# Placzek's polarisability approximation and its error for a fundamental

## Statement and conventions

I take a homonuclear diatomic with internuclear vector $\mathbf R$, reduced mass $M$, and a non-degenerate electronic ground state $g$. The nuclei move on $V_g(R)$ in the ground state and on $V_e(R)$ in an excited state $e$:

$$H_g=T+V_g,\qquad H_e=T+V_e,\qquad T=-\frac{\hbar^2}{2M}\nabla_{\mathbf R}^2 .$$

The vertical gap is $\Delta_e(R)=V_e(R)-V_g(R)$. The electronic functions are real, so the transition dipoles $\mu^e_r(\mathbf R)=\langle e|\mu_r|g\rangle$ are real; $r,s$ are laboratory axes. Derivative couplings between electronic states are set to zero. By inversion symmetry the ground state has no permanent dipole, so every intermediate state is electronically excited.

The initial and final states $|i\rangle=|v_iJ_iM_i\rangle$ and $|f\rangle=|v_fJ_fM_f\rangle$ are eigenstates of $H_g$, with $\hbar\omega_{fi}=E_f-E_i$. For the fundamental, $v_i=0$ and $v_f=1$. Light of frequency $\omega$ comes in and light of frequency $\omega_s=\omega-\omega_{fi}$ goes out. Fields vary as $e^{-i\omega t}$, the first tensor index belongs to the scattered light, and damping is left out because $\omega$ lies below every resonance.

The polarisability at fixed nuclei is

$$\alpha_{rs}(\mathbf R;\omega)=\sum_e\mu^e_r\mu^e_s\left[\frac{1}{\Delta_e-\hbar\omega}+\frac{1}{\Delta_e+\hbar\omega}\right],$$

which is real and symmetric. With the mean frequency $\bar\omega=(\omega+\omega_s)/2=\omega-\omega_{fi}/2$, I want to show for the symmetric part of the scattering tensor that

$$(\alpha_{rs})_{fi}\simeq\langle f|\alpha_{rs}(\mathbf R;\bar\omega)|i\rangle\simeq\langle f|\alpha_{rs}(\mathbf R;\omega)|i\rangle-\frac{\omega_{fi}}{2}\langle f|\partial_\omega\alpha_{rs}(\mathbf R;\omega)|i\rangle .$$

The usual form keeps the first term on the right. The second term is its leading error.

To count orders I hold the potentials and dipoles fixed and let $M$ grow, with $\kappa\propto M^{-1/4}$. Then $\hbar^2/M\sim\kappa^4$, the vibrational quantum is $\sim\kappa^2$, and the vibrational amplitude is $\sim\kappa$. A fundamental needs one power of the displacement, so $\langle f|\alpha|i\rangle\sim\kappa$ if $\partial\alpha/\partial R\neq0$ and the rotational factor does not vanish. A term of size $\kappa^{n+1}$ is therefore a relative correction of order $\kappa^n$.

## Route 1: closure in the sum over states

The Kramers–Heisenberg–Dirac (KHD) tensor is

$$(\alpha_{rs})_{fi}=\sum_{e,k}\left[\frac{\langle f|\mu^e_r|k\rangle\langle k|\mu^e_s|i\rangle}{E_{ek}-E_i-\hbar\omega}+\frac{\langle f|\mu^e_s|k\rangle\langle k|\mu^e_r|i\rangle}{E_{ek}-E_f+\hbar\omega}\right],$$

where $|k\rangle$ runs over the rovibrational eigenstates of $H_e$, continuum included. They are complete, so I can sum over them without touching the denominators:

$$(\alpha_{rs})_{fi}=\sum_e\langle f|\mu^e_rR_-\mu^e_s+\mu^e_sR_+\mu^e_r|i\rangle,$$

$$R_-=(H_e-E_i-\hbar\omega)^{-1},\qquad R_+=(H_e-E_f+\hbar\omega)^{-1}.$$

**Centring the energies.** Let $\bar E=(E_i+E_f)/2$. Then $E_i+\hbar\omega=\bar E+\hbar\bar\omega$ and $E_f-\hbar\omega=\bar E-\hbar\bar\omega$. With

$$K=H_g-\bar E,\qquad D_\mp=\Delta_e\mp\hbar\bar\omega,$$

both resolvents take the same shape, $R_\mp=(K+D_\mp)^{-1}$. Here $D_\mp$ is a function of $R$, while $K$ carries all the nuclear dynamics. I take $\Delta_e(R)$ to stay above $\hbar\omega$ by a positive margin wherever the nuclei can be, so that $D_\mp^{-1}$ is bounded.

**Expanding.** From $R=D^{-1}-D^{-1}KR$ and $R=D^{-1}-RKD^{-1}$ I get the identity

$$R=D^{-1}-D^{-1}KD^{-1}+D^{-1}KRKD^{-1}.$$

The first term gives $\langle f|\alpha_{rs}(\mathbf R;\bar\omega)|i\rangle$. The energy denominators have become functions of the nuclear position, and the intermediate rovibrational states are gone.

**The term linear in $K$.** I write $A_r=\mu^e_r/D$, for either sign. The double commutator with the kinetic energy is

$$[A_r,[K,A_s]]=\frac{\hbar^2}{M}\nabla A_r\cdot\nabla A_s,$$

and writing it out gives

$$A_rKA_s+A_sKA_r=A_rA_sK+KA_rA_s+\frac{\hbar^2}{M}\nabla A_r\cdot\nabla A_s .$$

Between the states, $K|i\rangle=-\tfrac12\hbar\omega_{fi}|i\rangle$ and $\langle f|K=+\tfrac12\hbar\omega_{fi}\langle f|$. The first two terms on the right cancel. The part symmetric in $r,s$ is therefore

$$-\frac12\langle f|A_rKA_s+A_sKA_r|i\rangle=-\frac{\hbar^2}{2M}\langle f|\nabla A_r\cdot\nabla A_s|i\rangle .$$

This is $\kappa^4$ from the prefactor times $\kappa$ from the fundamental matrix element: a relative correction of order $\kappa^4$. The cancellation is what the mean frequency buys.

The antisymmetric part follows from

$$A_rKA_s-A_sKA_r=-\frac{\hbar^2}{2M}(\nabla\cdot\mathbf W+2\mathbf W\cdot\nabla),\qquad \mathbf W=A_r\nabla A_s-A_s\nabla A_r .$$

A radial derivative of a vibrational function is $\sim1/\kappa$, so this part is at most $\kappa^3$, or $\kappa^2$ relative to the fundamental. It vanishes for $r=s$. The symmetry of the tensor is thus a property of the leading term.

**The remainder.** What is left is the term with $KRK$. Let $H_e-E_i-\hbar\omega\ge\gamma>0$, so that $R_-$ is bounded by $1/\gamma$; $R_+$ then has a smaller bound. I split $A=A^0+\delta A$, with $A^0$ taken at the equilibrium distance and dependent on direction alone. Then

$$KA^0|i\rangle=-\tfrac12\hbar\omega_{fi}A^0|i\rangle+O(\kappa^4),\qquad K\,\delta A|i\rangle=O(\kappa^3),$$

and likewise on the left with the opposite sign of the first term. Every product that contains a $\delta A$ is at most $\kappa^2\kappa^3=\kappa^5$. The product of the two $A^0$ terms is proportional to $\kappa^4\langle f|A^0RA^0|i\rangle$. Since $D$ differs from a constant by $O(\kappa)$ on these states, $RA^0|i\rangle$ is a multiple of $A^0|i\rangle$ plus $O(\kappa)$. The different vibrational quantum numbers then make the overlap with $\langle f|A^0$ of order $\kappa$. The whole remainder is $O(\kappa^5)$.

Collecting the symmetric part,

$$(\alpha_{rs})^{\rm sym}_{fi}=\langle f|\alpha_{rs}(\mathbf R;\bar\omega)|i\rangle\,[1+O(\kappa^4)].$$

A Taylor expansion about $\omega$ with step $-\omega_{fi}/2$ gives the first-order error of the usual form.

## Route 2: a moving electronic frame

Here I start from the driven Hamiltonian and remove the electronic response at each nuclear position by a unitary transformation. The nuclei then feel an induced-dipole energy, and the kinetic energy of the nuclei in the moving frame adds a correction of relative order $\kappa^4$.

**Defining the amplitude.** Two classical fields act on the molecule:

$$E_a(t)=\sum_\nu F_{\nu a}e^{-i\nu t},\qquad \nu=\pm\omega,\ \pm\omega_s,\qquad F_{-\nu}=F_\nu^* .$$

The resonant coupling that takes $i$ to $f$ has the time factor $e^{-i(\omega-\omega_s)t}$. I define $(\alpha_{rs})_{fi}$ by writing its matrix element as $-(\alpha_{rs})_{fi}F^*_{\omega_s r}F_{\omega s}$. The Hamiltonian is $H=T+H_{\rm el}+W$, with

$$H_{\rm el}=V_g|g\rangle\langle g|+\sum_eV_e|e\rangle\langle e|,\qquad W=-\sum_{e,a}\mu^e_aE_a(t)\,(|e\rangle\langle g|+|g\rangle\langle e|).$$

Dipole elements between excited states cannot reach the ground-state block below third order in the field, so they drop out here.

**The transformation.** With $\psi'=e^{S}\psi$ and $S$ anti-Hermitian and linear in the field, the Hamiltonian through second order is

$$H'=T+H_{\rm el}+W+[S,T+H_{\rm el}]+i\hbar\dot S+[S,W]+\tfrac12[S,[S,T+H_{\rm el}]]+\tfrac{i\hbar}{2}[S,\dot S].$$

I choose $S$ from the electronic problem at fixed nuclei:

$$W+[S,H_{\rm el}]+i\hbar\dot S=0 .$$

Half of $[S,W]$ is then cancelled, and

$$H'=T+H_{\rm el}+[S,T]+\tfrac12[S,W]+\tfrac12[S,[S,T]].$$

Put $S=\sum_e(s_e|e\rangle\langle g|-s_e^*|g\rangle\langle e|)$. The condition on $S$ becomes $i\hbar\dot s_e=\Delta_es_e+\sum_a\mu^e_aE_a$, and its driven solution is

$$s_e=-\sum_{\nu,a}\frac{\mu^e_aF_{\nu a}}{\Delta_e-\hbar\nu}\,e^{-i\nu t}.$$

Since $S$ stays bounded in time, it cannot change the part of the transition amplitude that grows linearly with time. The resonant coupling can therefore be read from $H'$.

**The induced-dipole energy.** In the ground-state block,

$$\tfrac12[S,W]_{gg}=\tfrac12\sum_{e,a}\mu^e_aE_a(s_e+s_e^*).$$

I pick out the product $F^*_{\omega_sr}F_{\omega s}e^{-i(\omega-\omega_s)t}$. The response can sit on either field: once the electrons respond at $\omega$, once at $\omega_s$. The coefficient is

$$-\tfrac12\left[\alpha_{rs}(\mathbf R;\omega)+\alpha_{rs}(\mathbf R;\omega_s)\right].$$

This is Placzek's polarisability operator again, reached without a sum over rovibrational states. The average of the two frequencies differs from $\alpha_{rs}(\mathbf R;\bar\omega)$ by $\tfrac18\omega_{fi}^2\partial^2_\omega\alpha_{rs}$ at leading order, which is a relative $\kappa^4$.

**The kinetic error.** The last term of $H'$ gives, for each $e$,

$$\tfrac12[S,[S,T]]_{gg}=\tfrac12\left(2s_e^*Ts_e-|s_e|^2T-T|s_e|^2\right)$$

$$=\frac{\hbar^2}{2M}|\nabla s_e|^2+\tfrac12\left(s_e^*Ts_e-s_eTs_e^*\right).$$

The first piece is the energy of dragging the induced electronic state along with the nuclei. Its resonant component is, to leading order, the gradient term of Route 1, and the minus sign in the definition of $(\alpha_{rs})_{fi}$ reproduces the sign found there. For the symmetric tensor part, the second piece needs the difference between the responses at $\omega$ and $\omega_s$. That difference is $\sim\kappa^2$; multiplied by $\hbar^2/M\sim\kappa^4$ and one radial derivative $\sim1/\kappa$, it gives $\kappa^5$. Both pieces are relative corrections of order $\kappa^4$.

**The leftover coupling.** The term $[S,T]$ still joins $g$ to $e$. Acting on a low vibrational state it is $\sim\kappa^3$. Two such steps with a bounded resolvent between them give at most $\kappa^6$, below the terms already found. Hence

$$(\alpha_{rs})^{\rm sym}_{fi}=\tfrac12\langle f|\alpha_{rs}(\mathbf R;\omega)+\alpha_{rs}(\mathbf R;\omega_s)|i\rangle\,[1+O(\kappa^4)],$$

which agrees with Route 1 to the stated order.

## What each route assumes

Both routes share these premises:

- The electronic ground state is non-degenerate, the electronic functions are real, and derivative couplings are zero. The error derived here is that of the closure step within this Born–Oppenheimer description.
- The operator $H_e-E_i-\hbar\omega$ has a positive lower bound, so no intermediate state is resonant.
- The gap $\Delta_e(R)$ stays above $\hbar\omega$ by a positive margin wherever the nuclei can be, so $D_\mp^{-1}$ in Route 1 and $s_e$ in Route 2 are bounded.
- The potentials and transition dipoles are smooth over the vibrational amplitude, and the orders refer to large $M$ at fixed $\omega$.
- The ground state has no permanent dipole.

Route 1 also assumes the KHD formula and the completeness of the rovibrational states of each $H_e$. It needs no condition on the spacing or spread of those levels one by one: the small quantities are $KA|i\rangle$ and its counterpart for $f$, compared with the gap.

Route 2 also assumes classical fields, taken to first order in each, and the resonance condition $\omega-\omega_s=\omega_{fi}$.  Its excited-state resolvent serves to bound the leftover coupling and does not enter the leading result.

## The size of the error in closed form

For one excited state with a constant transition dipole along the axis, $\alpha=2\mu^2\Delta/(\Delta^2-\hbar^2\omega^2)$. To first order in the displacement the fundamental is proportional to

$$\frac{\partial\alpha}{\partial\Delta}=-2\mu^2\,\frac{\Delta^2+\hbar^2\omega^2}{(\Delta^2-\hbar^2\omega^2)^2}.$$

The relative correction to the usual form is $-\tfrac12\omega_{fi}$ times the logarithmic derivative of this expression with respect to $\omega$. With $\omega_e=\Delta/\hbar$ at equilibrium,

$$\delta=-\frac{\omega_{fi}\,\omega\,(3\omega_e^2+\omega^2)}{\omega_e^4-\omega^4}.$$

Towards resonance $\delta\to-\omega_{fi}/(\omega_e-\omega)$. For $\omega\ll\omega_e$ it becomes $-3\omega_{fi}\omega/\omega_e^2$, which vanishes in the static limit. The minus sign means that the usual form overestimates a Stokes fundamental in this model.

## A hydrogen-mass model at two wavelengths

I apply this to a model diatomic with two atoms of 1.008 amu at fixed orientation. The ground potential is harmonic, with an assumed quantum of 0.5 eV. One excited state has a constant transition dipole along the axis and the gap

$$\Delta(x)=\Delta_\infty+B\,e^{-x/b},$$

where $x$ is the stretch from equilibrium. The assumed parameters are $\Delta_\infty=$ 10 eV, $B=$ 2.5 eV and $b=$ 0.4 Å. The vertical gap at $x=0$ is then 12.5 eV, and the root-mean-square amplitude in $v=0$ is 0.0911 Å. All results are the model's.

I evaluate the KHD expression by inverting the excited-state Hamiltonian in a basis of 30 oscillator states. The two Placzek elements are integrals over $x$. The transition dipole cancels in the ratios.

| | 488 nm | 193 nm |
|---|---|---|
| photon energy (eV) | 2.54 | 6.42 |
| KHD relative to $\alpha(\omega)$, amplitude (%) | −2.19 | −6.53 |
| closed form $\delta$ (%) | −2.48 | −7.21 |
| KHD relative to $\alpha(\bar\omega)$, amplitude (%) | 0.10 | 0.20 |
| KHD relative to $\alpha(\omega)$, intensity (%) | −4.33 | −12.6 |

The intensity row follows because the scattered intensity at given $\omega$ and $\omega_s$ is proportional to the squared amplitude. The closed form matches the full amplitude correction to within a quarter at both wavelengths. The error of the usual form is larger at the shorter wavelength. Moving the polarisability to the mean frequency reduces it by more than a factor of 10 in both columns.

The comparison of the closed form with the full amplitude correction is plotted against photon energy, with the vibrational quantum held at 0.5 eV and the equilibrium gap at 12.5 eV; the points are the two wavelengths of the table. The closed form starts from zero in the static limit and grows in magnitude with photon energy, and the KHD corrections to $\alpha(\omega)$ lie slightly above it. The corrections to $\alpha(\bar\omega)$ stay close to zero at both wavelengths.

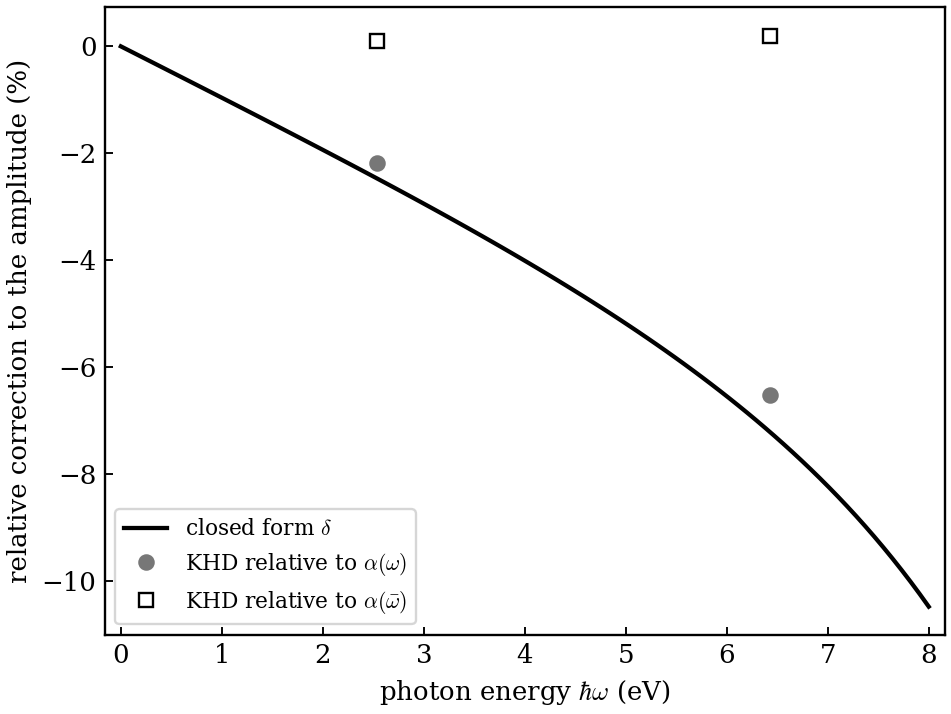

The orders can be tested by raising the mass by a factor of 16 at fixed potentials, which halves $\kappa$. At 193 nm the error of the usual form then falls by a factor of 3.71, against 4 for order $\kappa^2$. The error at the mean frequency falls by a factor of 15.2, against 16 for order $\kappa^4$.